# How crowding biases a Guinier radius: hard spheres in small-angle scattering

A Guinier plot turns the initial slope of $\ln I$ against $q^2$ into a particle size. When the particles exclude one another from part of the volume, their positions are correlated, and this changes both the intercept and the slope. The derivation below finds both changes, first to first order in the volume fraction $\phi$ and then in the Percus–Yevick closure.

## Premises and conventions

- $N$ identical spheres of radius $R$, volume $v=\tfrac43\pi R^3$ and uniform contrast $\Delta\rho$ (scattering-length density relative to the matrix) occupy a large volume $V_s$. Their number density is $n=N/V_s$, and $\phi=nv$.
- The centres are distributed as in a homogeneous, isotropic equilibrium fluid of hard spheres. Their closest distance is $\sigma=2R$, so $\phi=\pi n\sigma^3/6$.
- Scattering is single and elastic, with $q=(4\pi/\lambda)\sin\theta$ and scattering angle $2\theta$. $I(q)$ is the cross-section per unit volume and solid angle.
- The limit $q\to0$ is taken after $V_s\to\infty$, with the unscattered beam removed.
- Three-dimensional transforms are $\hat f(q)=\int f(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r$.

## Step 1: Separate shape from arrangement

The amplitude of one sphere, divided by $\Delta\rho$, is

$$4\pi\int_0^R r^2\,\frac{\sin qr}{qr}\,dr=v\,\Phi(qR),\qquad \Phi(x)=\frac{3(\sin x-x\cos x)}{x^3}.$$

Because the spheres are identical, this amplitude factors out of the sum over particles:

$$I(q)=n v^2(\Delta\rho)^2\,\Phi^2(qR)\,S(q),\qquad S(q)=\frac1N\Big\langle\sum_{j,k}e^{-i\mathbf q\cdot(\mathbf r_j-\mathbf r_k)}\Big\rangle .$$

The terms $j=k$ give 1. The others give the transform of $n\,g(r)$, where $g$ is the pair distribution function. Its constant part contributes to the unscattered beam, which is removed. With $h=g-1$,

$$S(q)=1+n\hat h(q).$$

## Step 2: The Guinier slope without correlations

Since $\sin x-x\cos x=x^3/3-x^5/30+\dots$, we have $\Phi(x)=1-x^2/10+\dots$ and

$$\ln\Phi^2(qR)=-\frac{q^2R^2}{5}+O(q^4)=-\frac{q^2R_g^2}{3}+O(q^4).$$

Here $R_g^2=\int_0^R r^4dr\big/\int_0^R r^2dr=\tfrac35R^2$ is the squared radius of gyration. With correlations present, define the apparent value by the same slope:

$$R_{\rm app}^2=-3\left.\frac{d\ln I}{d(q^2)}\right|_{q=0}.$$

## Step 3: First order in volume fraction

At low density, $g(r)=0$ for $r<\sigma$ and $g(r)=1+O(\phi)$ for $r>\sigma$. The coefficient of the first density correction is proportional to the overlap volume of two exclusion spheres of radius $\sigma$, which vanishes for $r\ge2\sigma$. Its integral is therefore finite. The prefactor $n$ in $S$ moves this correction to order $\phi^2$.

To first order, $h=-1$ inside a sphere of radius $\sigma=2R$ and $h=0$ outside. Step 1 already supplies the transform of a uniform sphere. The exclusion sphere has volume $8v$, so

$$S(q)=1-8\phi\,\Phi(2qR)+O(\phi^2).$$

Inserting $\Phi(2qR)=1-\tfrac25q^2R^2+\dots$ and keeping first order in $\phi$ gives

$$\ln S(q)=-8\phi+\frac{16}{5}\phi\,q^2R^2+\dots$$

The first term lowers $I(0)$ by the fraction $8\phi$ relative to uncorrelated spheres. The second opposes the slope $-R^2/5$ of the form factor:

$$R_{\rm app}^2=R_g^2\,(1-16\phi)+O(\phi^2).$$

## Step 4: The Percus–Yevick closure

The direct correlation function $c(r)$ is defined by the Ornstein–Zernike equation, which in transformed form reads $\hat h=\hat c+n\hat c\hat h$. Hence

$$S(q)=\frac{1}{1-n\hat c(q)}.$$

For hard spheres the Percus–Yevick closure sets $c(r)=0$ for $r>\sigma$, while non-overlap requires $h(r)=-1$ for $r<\sigma$.

Assume that $h$ is absolutely integrable in three dimensions and that $1-n\hat c(q)>0$ for real $q$. Baxter's factorization theorem then supplies a real, continuous function $Q(r)$ on $0\le r\le\sigma$, with $Q(\sigma)=0$, such that

$$\frac1{S(q)}=|\tilde Q(q)|^2,\qquad \tilde Q(q)=1-2\pi n\int_0^\sigma Q(r)e^{iqr}dr,$$

$$r\,h(r)=-Q'(r)+2\pi n\int_0^\sigma (r-t)\,h(|r-t|)\,Q(t)\,dt\qquad(r>0).$$

For $0<r<\sigma$, every distance $|r-t|$ in the integral is below $\sigma$, so each $h$ equals $-1$. The equation becomes

$$Q'(r)=r\Big[1-2\pi n\int_0^\sigma Q\,dt\Big]+2\pi n\int_0^\sigma tQ\,dt .$$

Thus $Q'$ is linear in $r$. Write $s=r/\sigma$ and $Q=\sigma^2p(s)$. With $p(1)=0$,

$$p(s)=\frac{\alpha}{2}(s^2-1)+\beta(s-1).$$

Using $2\pi n\sigma^3=12\phi$, the two coefficients satisfy

$$\alpha=1-12\phi\int_0^1p\,ds=1+4\phi\alpha+6\phi\beta,$$

$$\beta=12\phi\int_0^1sp\,ds=-\frac32\phi\alpha-2\phi\beta.$$

The second equation gives $\beta=-3\phi\alpha/[2(1+2\phi)]$. Substitution into the first gives $\alpha[(1-4\phi)(1+2\phi)+9\phi^2]=1+2\phi$. The bracket equals $(1-\phi)^2$, so

$$\alpha=\frac{1+2\phi}{(1-\phi)^2},\qquad \beta=-\frac{3\phi}{2(1-\phi)^2}.$$

At $q=0$, $\tilde Q(0)=\alpha$. The forward limit is therefore

$$S(0)=\frac{(1-\phi)^4}{(1+2\phi)^2}.$$

## Step 5: The Percus–Yevick Guinier slope

Let $k=q\sigma=2qR$ and expand the exponential in $\tilde Q$. The zeroth and first moments of $p$ are already contained in $\alpha$ and $\beta$. The second is

$$M_2=\int_0^1s^2p\,ds=-\frac{\alpha}{15}-\frac{\beta}{12}.$$

Therefore $\tilde Q=\alpha-i\beta k+6\phi M_2k^2+O(k^3)$. The cubic term is imaginary and enters the squared modulus at order $k^4$, so

$$\frac1{S(q)}=\alpha^2+k^2\Big(\beta^2-\frac45\phi\alpha^2-\phi\alpha\beta\Big)+O(k^4).$$

Take the logarithm, insert $\beta/\alpha$, and use $k^2=4q^2R^2$:

$$\ln S(q)=\ln S(0)+\frac{q^2R^2}{5}X(\phi)+O(q^4),\qquad X(\phi)=\frac{\phi\,(16-11\phi+4\phi^2)}{(1+2\phi)^2}.$$

Adding the form-factor slope gives

$$R_{\rm app}^2=R_g^2\,[1-X(\phi)].$$

For small $\phi$, $X=16\phi+O(\phi^2)$ and $S(0)=1-8\phi+O(\phi^2)$, which recovers Step 3.

## Numerical illustration: silicon nanocrystals in a memory oxide

Consider a model memory oxide containing silicon nanocrystals at volume fraction $\phi=$ 0.1. The nanocrystals are treated as identical hard spheres with an assumed radius of 2 nm, arranged in three dimensions according to the premises above. Their true radius of gyration is 1.55 nm.

| Quantity | First order in $\phi$ | Percus–Yevick |
|---|---:|---:|
| $S(0)$ | 0.200 | 0.456 |
| $R_{\rm app}^2/R_g^2$ | −0.600 | −0.0375 |
| $R_{\rm app}^2$ in nm² | −1.44 | −0.0900 |

**Intercept.** In the Percus–Yevick model, correlations remove 54.4 percent of the forward intensity. Suppose $\phi$ and $\Delta\rho$ are known and $I(0)$ is calibrated. Since $I(0)=\phi v(\Delta\rho)^2S(0)$, an analysis that sets $S(0)=1$ returns the volume $vS(0)$. The corresponding radius is $R\,S(0)^{1/3}=$ 1.54 nm instead of 2 nm.

**Slope.** The apparent squared radius is negative, so $\ln I$ initially rises with $q^2$ and the limiting Guinier slope gives no real radius. The Percus–Yevick factor $1-X$ vanishes at $\phi=$ 0.0941, which lies below the volume fraction of this model.

Compared with the Percus–Yevick result, the first-order expression makes $R_{\rm app}^2/R_g^2$ fall too steeply with $\phi$, as the plot of both ratios shows. The curves share their initial slope and then separate, and the first-order line reaches zero already at $\phi=$ 0.0625, before the Percus–Yevick curve does at 0.0941. Neither ratio depends on $R$.

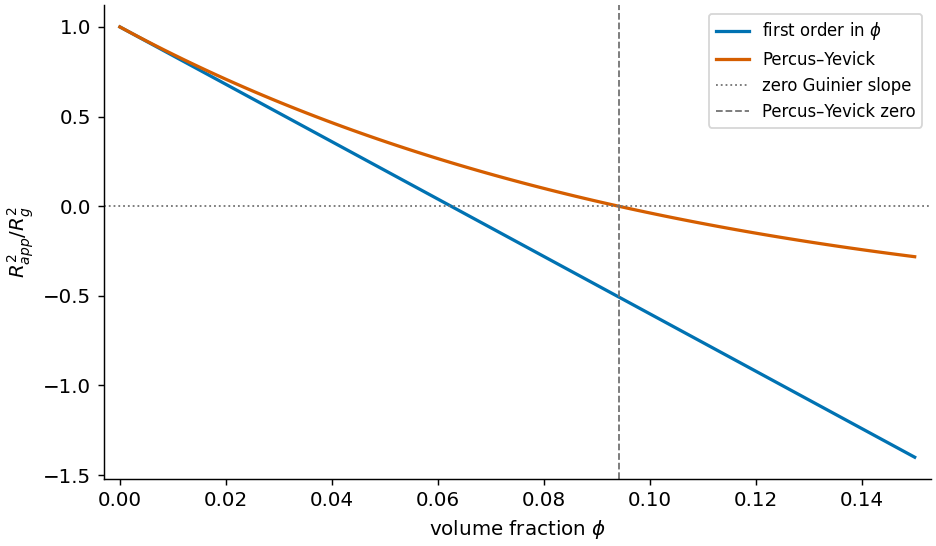

**Correction.** For $X\ne1$, the relation can be inverted as $R_g^2=R_{\rm app}^2/(1-X)$. At this volume fraction, with $\phi$ held fixed, an error in $R_{\rm app}^2$ is multiplied in magnitude by $1/|1-X|=$ 26.7. Subtracting the modelled $\ln S(q)$ from $\ln I(q)$ before taking the slope restores $-R_g^2/3$, and hence the true radius of gyration of 1.55 nm.